# Partial charge transfer in a donor-acceptor doping complex

Dear colleague,

When a host molecule and a dopant molecule share a pair of electrons in a hybrid orbital, the charge that passes to the dopant need not be a whole electron. For a host HOMO and a dopant LUMO separated by $\Delta$ and coupled by $t$, the transferred charge and the gap of the complex are

$$
\delta = 1-\frac{\Delta}{\sqrt{\Delta^2+4t^2}},\qquad G=\sqrt{\Delta^2+4t^2}.
$$

Below I derive both from stated premises, work out what they imply for doping, and show how to recover $\Delta$ and $t$ from $\delta$ and $G$. The last section puts in numbers for a model complex of F4TCNQ with quaterthiophene.

## 1. Premises and conventions

The derivation rests on five premises.

1. **Two orbitals.** The host contributes its HOMO, $|H\rangle$, and the dopant its LUMO, $|L\rangle$. All other orbitals keep their occupation and do not mix with these two. They add a constant to the energy, which I set to zero.
2. **Orthonormality.** $\langle H|H\rangle=\langle L|L\rangle=1$ and $\langle H|L\rangle=0$.
3. **Independent electrons.** Each electron obeys the same spin-independent one-electron Hamiltonian $h$. Its matrix elements do not depend on how the two orbitals are occupied.
4. **Two electrons.** Before the coupling acts, the host orbital holds two electrons and the dopant orbital none. Both molecules are then neutral. The complex as a whole keeps these two electrons.
5. **Ground state.** The complex is in its state of lowest energy, and $t\neq0$.

The matrix elements are

$$
E_H=\langle H|h|H\rangle,\qquad E_L=\langle L|h|L\rangle,\qquad t=\langle H|h|L\rangle .
$$

The phases of the orbitals are chosen so that $t$ is real. Reversing the sign of one orbital reverses the sign of $t$, so a physical result may depend on $t^2$ but not on the sign of $t$. The separation is

$$
\Delta=E_L-E_H .
$$

It is positive when the dopant LUMO lies above the host HOMO, and negative when it lies below. Both signs are allowed in what follows.

The transferred charge $\delta$ is the mean number of electrons in $|L\rangle$, summed over both spins. Since that orbital was empty at the start, the dopant carries the charge $-\delta e$ and the host $+\delta e$, where $e>0$ is the elementary charge.

## 2. The two hybrid energies

In the basis $(|H\rangle,|L\rangle)$ the Hamiltonian is

$$
h=\begin{pmatrix}E_H & t\\ t& E_L\end{pmatrix}
=\bar E\,\mathbb 1+K,\qquad
\bar E=\frac{E_H+E_L}{2},\qquad
K=\frac12\begin{pmatrix}-\Delta & 2t\\ 2t&\Delta\end{pmatrix}.
$$

The split puts the mean energy into the first term and leaves a matrix $K$ of zero trace. Now square $K$. The diagonal elements of $K^2$ are both $(\Delta^2+4t^2)/4$. The off-diagonal elements are $(-2t\Delta+2t\Delta)/4=0$. Hence

$$
K^2=\frac{S^2}{4}\,\mathbb 1,\qquad S=\sqrt{\Delta^2+4t^2}.
$$

Every eigenvalue of $K$ therefore has the square $S^2/4$, and is either $+S/2$ or $-S/2$. The two eigenvalues add up to the trace, which is zero, so one of each sign occurs. The hybrid orbitals have the energies

$$
E_\pm=\bar E\pm\frac S2 .
$$

Because $t\neq0$, $S$ is positive and larger than $|\Delta|$. The two levels are distinct, and they lie outside the interval between $E_H$ and $E_L$:

$$
E_+-E_L=\frac{S-\Delta}{2}>0,\qquad E_H-E_-=\frac{S-\Delta}{2}>0,
$$

$$
E_+-E_H=\frac{S+\Delta}{2}>0,\qquad E_L-E_-=\frac{S+\Delta}{2}>0 .
$$

## 3. The lower orbital and its share on the dopant

Define an angle $\theta$ by

$$
\cos2\theta=\frac{\Delta}{S},\qquad \sin2\theta=\frac{2t}{S}.
$$

This is permitted because the squares of the right-hand sides add up to one. I claim that the lower orbital is

$$
|-\rangle=\cos\theta\,|H\rangle-\sin\theta\,|L\rangle .
$$

To prove it, apply $K=\frac S2\begin{pmatrix}-\cos2\theta&\sin2\theta\\ \sin2\theta&\cos2\theta\end{pmatrix}$ to the column $(\cos\theta,-\sin\theta)$. The first component is

$$
\frac S2\left(-\cos2\theta\cos\theta-\sin2\theta\sin\theta\right)=-\frac S2\cos(2\theta-\theta)=-\frac S2\cos\theta ,
$$

and the second is

$$
\frac S2\left(\sin2\theta\cos\theta-\cos2\theta\sin\theta\right)=\frac S2\sin(2\theta-\theta)=-\frac S2\,(-\sin\theta).
$$

Both components are $-S/2$ times the original ones, so $|-\rangle$ belongs to $E_-$.

One electron in this orbital is found on the dopant with the probability

$$
p=|\langle L|-\rangle|^2=\sin^2\theta=\frac{1-\cos2\theta}{2}=\frac12\left(1-\frac{\Delta}{S}\right).
$$

The probability of finding it on the host is $1-p=\frac12(1+\Delta/S)$. The sign of $t$ has dropped out, as it must.

## 4. Filling the orbital with two electrons

Two electrons can be placed in the two hybrid orbitals in three ways. Both may occupy the lower orbital, with energy $2E_-$. One may occupy each, with energy $E_-+E_+$. Or both may occupy the upper orbital, with energy $2E_+$. Since $E_-<E_+$, the first arrangement has the lowest energy. The Pauli principle permits it with opposite spins, and it leaves no spin freedom, so the ground state is a single closed-shell singlet.

Each of the two electrons contributes $p$ to the dopant population. The transferred charge is therefore

$$
\boxed{\;\delta=2p=1-\frac{\Delta}{\sqrt{\Delta^2+4t^2}}\;}
$$

The host keeps $2(1-p)=1+\Delta/S$ electrons, and the two populations add up to two. The leading 1 in $\delta$ comes from the two electrons: a single electron in the same orbital would give half of this population.

### The same result from the energy

The ground-state energy is

$$
E_0=2E_-=E_H+E_L-\sqrt{(E_L-E_H)^2+4t^2}.
$$

In the two-electron Hamiltonian, $E_L$ multiplies the operator that counts the electrons in $|L\rangle$, and appears nowhere else if $E_H$ and $t$ are held fixed. By the Hellmann–Feynman theorem, which applies to this non-degenerate normalised eigenstate, the mean of that operator is the derivative of the energy:

$$
\delta=\left(\frac{\partial E_0}{\partial E_L}\right)_{E_H,t}=1-\frac{E_L-E_H}{\sqrt{(E_L-E_H)^2+4t^2}} .
$$

This reproduces the boxed result without using the shape of the orbital.

## 5. What a fractional charge means

The number of electrons on the dopant is an integer in any single count, while $\delta$ is a mean. To see how the mean arises, write the two-electron state in terms of where the electrons sit. Let $c^\dagger_{H\sigma}$ and $c^\dagger_{L\sigma}$ create an electron of spin $\sigma$ in the two orbitals, and let $|0\rangle$ be the state in which both are empty. The three singlet states are

$$
|HH\rangle=c^\dagger_{H\uparrow}c^\dagger_{H\downarrow}|0\rangle,\qquad
|LL\rangle=c^\dagger_{L\uparrow}c^\dagger_{L\downarrow}|0\rangle,
$$

$$
|HL\rangle=\frac{1}{\sqrt2}\left(c^\dagger_{H\uparrow}c^\dagger_{L\downarrow}+c^\dagger_{L\uparrow}c^\dagger_{H\downarrow}\right)|0\rangle .
$$

They have zero, two and one electrons on the dopant, respectively. Inserting $c^\dagger_{-\sigma}=\cos\theta\,c^\dagger_{H\sigma}-\sin\theta\,c^\dagger_{L\sigma}$ into the filled lower orbital and multiplying out gives

$$
c^\dagger_{-\uparrow}c^\dagger_{-\downarrow}|0\rangle
=\cos^2\theta\,|HH\rangle-\sqrt2\,\sin\theta\cos\theta\,|HL\rangle+\sin^2\theta\,|LL\rangle .
$$

With $\sin^2\theta=\delta/2$, the probabilities of finding zero, one or two electrons on the dopant are

$$
w_0=\left(1-\frac\delta2\right)^2,\qquad
w_1=\delta\left(1-\frac\delta2\right),\qquad
w_2=\frac{\delta^2}{4}.
$$

They add up to one, and their mean is $w_1+2w_2=\delta-\delta^2/2+\delta^2/2=\delta$. The neutral configuration, the singly transferred one and the doubly transferred one are thus superposed in one state. A fractional $\delta$ does not require a mixture of some ionised and some neutral complexes.

There is an independent check on this state. The coupling moves one electron at a time. Acting on $|HH\rangle$, it can move either spin, which gives $t\,(c^\dagger_{L\uparrow}c^\dagger_{H\downarrow}+c^\dagger_{H\uparrow}c^\dagger_{L\downarrow})|0\rangle=\sqrt2\,t\,|HL\rangle$. The element between $|HL\rangle$ and $|LL\rangle$ is $\sqrt2\,t$ by the same count. In the order $|HH\rangle,|HL\rangle,|LL\rangle$ the two-electron Hamiltonian is

$$
\mathcal H=\begin{pmatrix}2E_H&\sqrt2\,t&0\\ \sqrt2\,t&E_H+E_L&\sqrt2\,t\\ 0&\sqrt2\,t&2E_L\end{pmatrix}.
$$

Its lowest eigenvalue must be $2E_-=E_H+E_L-S$, and the squared components of its lowest eigenvector must be $w_0$, $w_1$ and $w_2$. A numerical diagonalisation with the parameters of Section 9 confirms both.

## 6. The gap of the complex

The word "gap" can refer to three quantities, so I evaluate each.

**The orbital gap** is the distance between the filled and the empty hybrid orbital:

$$
G=E_+-E_-=S .
$$

**The fundamental gap** is the ionisation energy minus the electron affinity. With one, two and three electrons, the lowest energies are $E_-$, $2E_-$ and $2E_-+E_+$. The ionisation energy is $I=E_--2E_-=-E_-$. The affinity is $A=2E_--(2E_-+E_+)=-E_+$. Their difference is

$$
I-A=E_+-E_-=S .
$$

**The lowest excitation energy** at fixed electron number is reached by lifting one electron from the lower to the upper orbital:

$$
(E_-+E_+)-2E_-=E_+-E_-=S .
$$

Under premise 3 the three agree, and

$$
\boxed{\;G=\sqrt{\Delta^2+4t^2}\;}
$$

The equality depends on that premise, because each step adds or moves an electron without changing the energies of the orbitals. From the formula, $G>|\Delta|$, and $G\geq2|t|$ with equality at $\Delta=0$. The coupling therefore keeps a gap open even where the two original levels coincide.

## 7. Limits, slopes and inversion

**Aligned levels.** At $\Delta=0$ the electrons are shared equally, so $\delta=1$ and $G=2|t|$. This value of $\delta$ is again a mean: the probabilities are $w_0=1/4$, $w_1=1/2$ and $w_2=1/4$.

**Weak coupling, dopant level above.** For $\Delta>0$, multiply numerator and denominator of $\delta=(S-\Delta)/S$ by $S+\Delta$:

$$
\delta=\frac{S^2-\Delta^2}{S(S+\Delta)}=\frac{4t^2}{S(S+\Delta)} .
$$

As $t\to0$, $S\to\Delta$, and the leading term is $\delta\simeq2t^2/\Delta^2$. The transfer starts quadratically in the coupling.

**Dopant level below.** Replacing $\Delta$ by $-\Delta$ leaves $S$ unchanged, so

$$
\delta(-\Delta)=2-\delta(\Delta).
$$

For $\Delta<0$ more than one electron is transferred on average, and $\delta\to2$ as $t\to0$. The limit is two because independent electrons both move to the lower level. It follows from premise 3, which assigns no extra energy to the second electron on the dopant.

**Slopes.** To see how an error in a parameter passes into $\delta$, differentiate, using $\partial S/\partial\Delta=\Delta/S$ and $\partial S/\partial t=4t/S$:

$$
\frac{\partial\delta}{\partial\Delta}=-\frac1S+\frac{\Delta^2}{S^3}=-\frac{4t^2}{S^3},\qquad
\frac{\partial\delta}{\partial t}=\frac{4\Delta t}{S^3}.
$$

The first slope is negative for either sign of $\Delta$: raising the dopant level draws charge back to the host. The second shows that, for $t>0$, a stronger coupling increases $\delta$ when $\Delta>0$ and decreases it when $\Delta<0$. In both cases it drives $\delta$ towards one.

Compared with a weak coupling, a strong one spreads the fall of $\delta$ over a wider range of $\Delta$. The figure shows $\delta$ against $\Delta$ with $t$ held at the assumed values 0.1, 0.3 and 0.6 eV. All three curves cross at $\Delta=0$, where $\delta=1$, and on either side the curve for the strongest coupling stays closest to one.

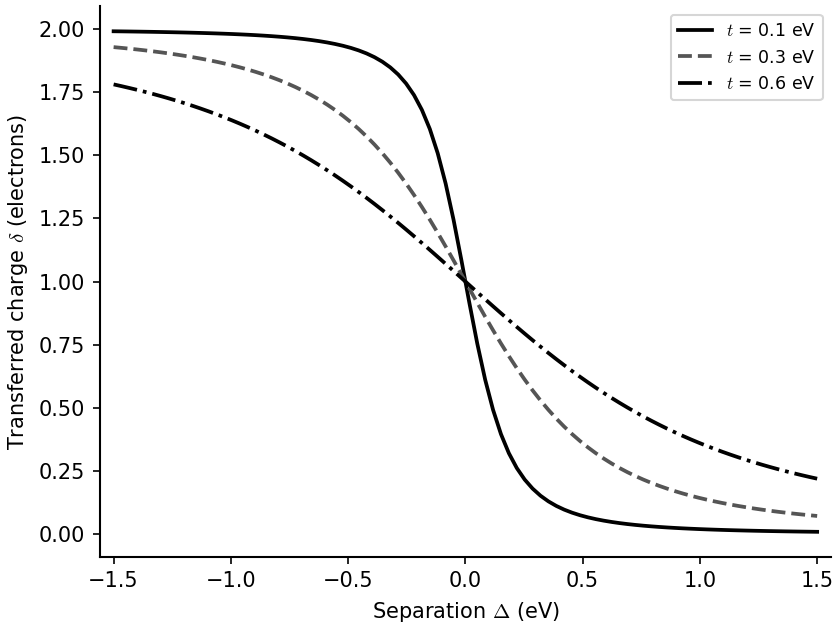

**Inversion.** Suppose that $\delta$ and $G$ are known for a complex which meets the premises. The first boxed formula reads $\delta=1-\Delta/G$, so

$$
\Delta=G(1-\delta).
$$

Inserting this into $4t^2=G^2-\Delta^2$ gives $4t^2=G^2[1-(1-\delta)^2]=G^2\,\delta(2-\delta)$, and hence

$$
|t|=\frac G2\sqrt{\delta(2-\delta)} .
$$

The pair $(\delta,G)$ thus fixes $\Delta$ and the magnitude of $t$. The sign of $t$ remains a matter of convention.

## 8. Does the complex release a hole?

A partial charge on the dopant is not yet a mobile hole in the host. To test the difference, add a second host molecule under these further premises: its HOMO has the same energy $E_H$ and is doubly occupied, it is not coupled to the complex, and no Coulomb energy acts between the two.

The four electrons now have three levels at their disposal, and by Section 2 these are ordered as $E_-<E_H<E_+$. In the ground state the electrons fill $E_-$ and $E_H$. The second host stays neutral, and the complex keeps its two electrons. Taking an electron from the second host and putting it into the upper hybrid orbital costs

$$
W=E_+-E_H=\frac{G+\Delta}{2}>0 .
$$

If the dopant had not hybridised, the same transfer would have ended in $|L\rangle$ and cost $\Delta$. Hybridisation raises the cost by

$$
W-\Delta=\frac{G-\Delta}{2}=\frac{G\,\delta}{2}.
$$

The last form uses $G-\Delta=G\delta$. It links the two sides of the problem: at a given gap, the larger the partial transfer inside the complex, the more the acceptor level is pushed up. For $\Delta<0$ the consequence is sharper still. The unhybridised dopant would take an electron from the second host with a gain of energy, whereas the complex needs the positive energy $W$ to do so.

## 9. Numerical illustration: F4TCNQ with quaterthiophene

Consider a model complex in which quaterthiophene supplies the orbital $|H\rangle$ and F4TCNQ the orbital $|L\rangle$. I assume a separation $\Delta$ = 0.4 eV and a coupling $t$ = 0.3 eV. Both are assumed parameters, so the results describe the model and are not measured properties of the two molecules.

The gap comes first, because the other quantities contain it:

$$
G=\sqrt{\Delta^2+4t^2},
$$

which gives $G$ = 0.721 eV. The transferred charge follows from $\delta=1-\Delta/G$ as $\delta$ = 0.445 electrons. The F4TCNQ molecule carries this many elementary charges with a negative sign, and the quaterthiophene molecule the same number with a positive sign.

| Quantity | Formula | Value |
|---|---|---|
| No electron on the dopant | $w_0=(1-\delta/2)^2$ | 0.604 |
| One electron on the dopant | $w_1=\delta(1-\delta/2)$ | 0.346 |
| Two electrons on the dopant | $w_2=\delta^2/4$ | 0.0496 |
| Fall of $\delta$ per eV of $\Delta$ | $4t^2/G^3$ | 0.960 per eV |
| Rise of $\delta$ per eV of $t$ | $4\Delta t/G^3$ | 1.28 per eV |
| Cost of a hole on a second host | $W=(G+\Delta)/2$ | 0.561 eV |
| Upward shift of the acceptor level | $G\delta/2$ | 0.161 eV |

The neutral configuration has the largest weight of the three. At these parameters $\delta$ responds more strongly to a small change in $t$ than to an equal change in $\Delta$.

For the second host molecule of Section 8, the transfer of an electron costs 0.561 eV with the hybridised dopant, against 0.4 eV with the unhybridised one. The model complex thus holds a partial charge of 0.445 electrons on its dopant, while its ground state leaves the second host without a hole.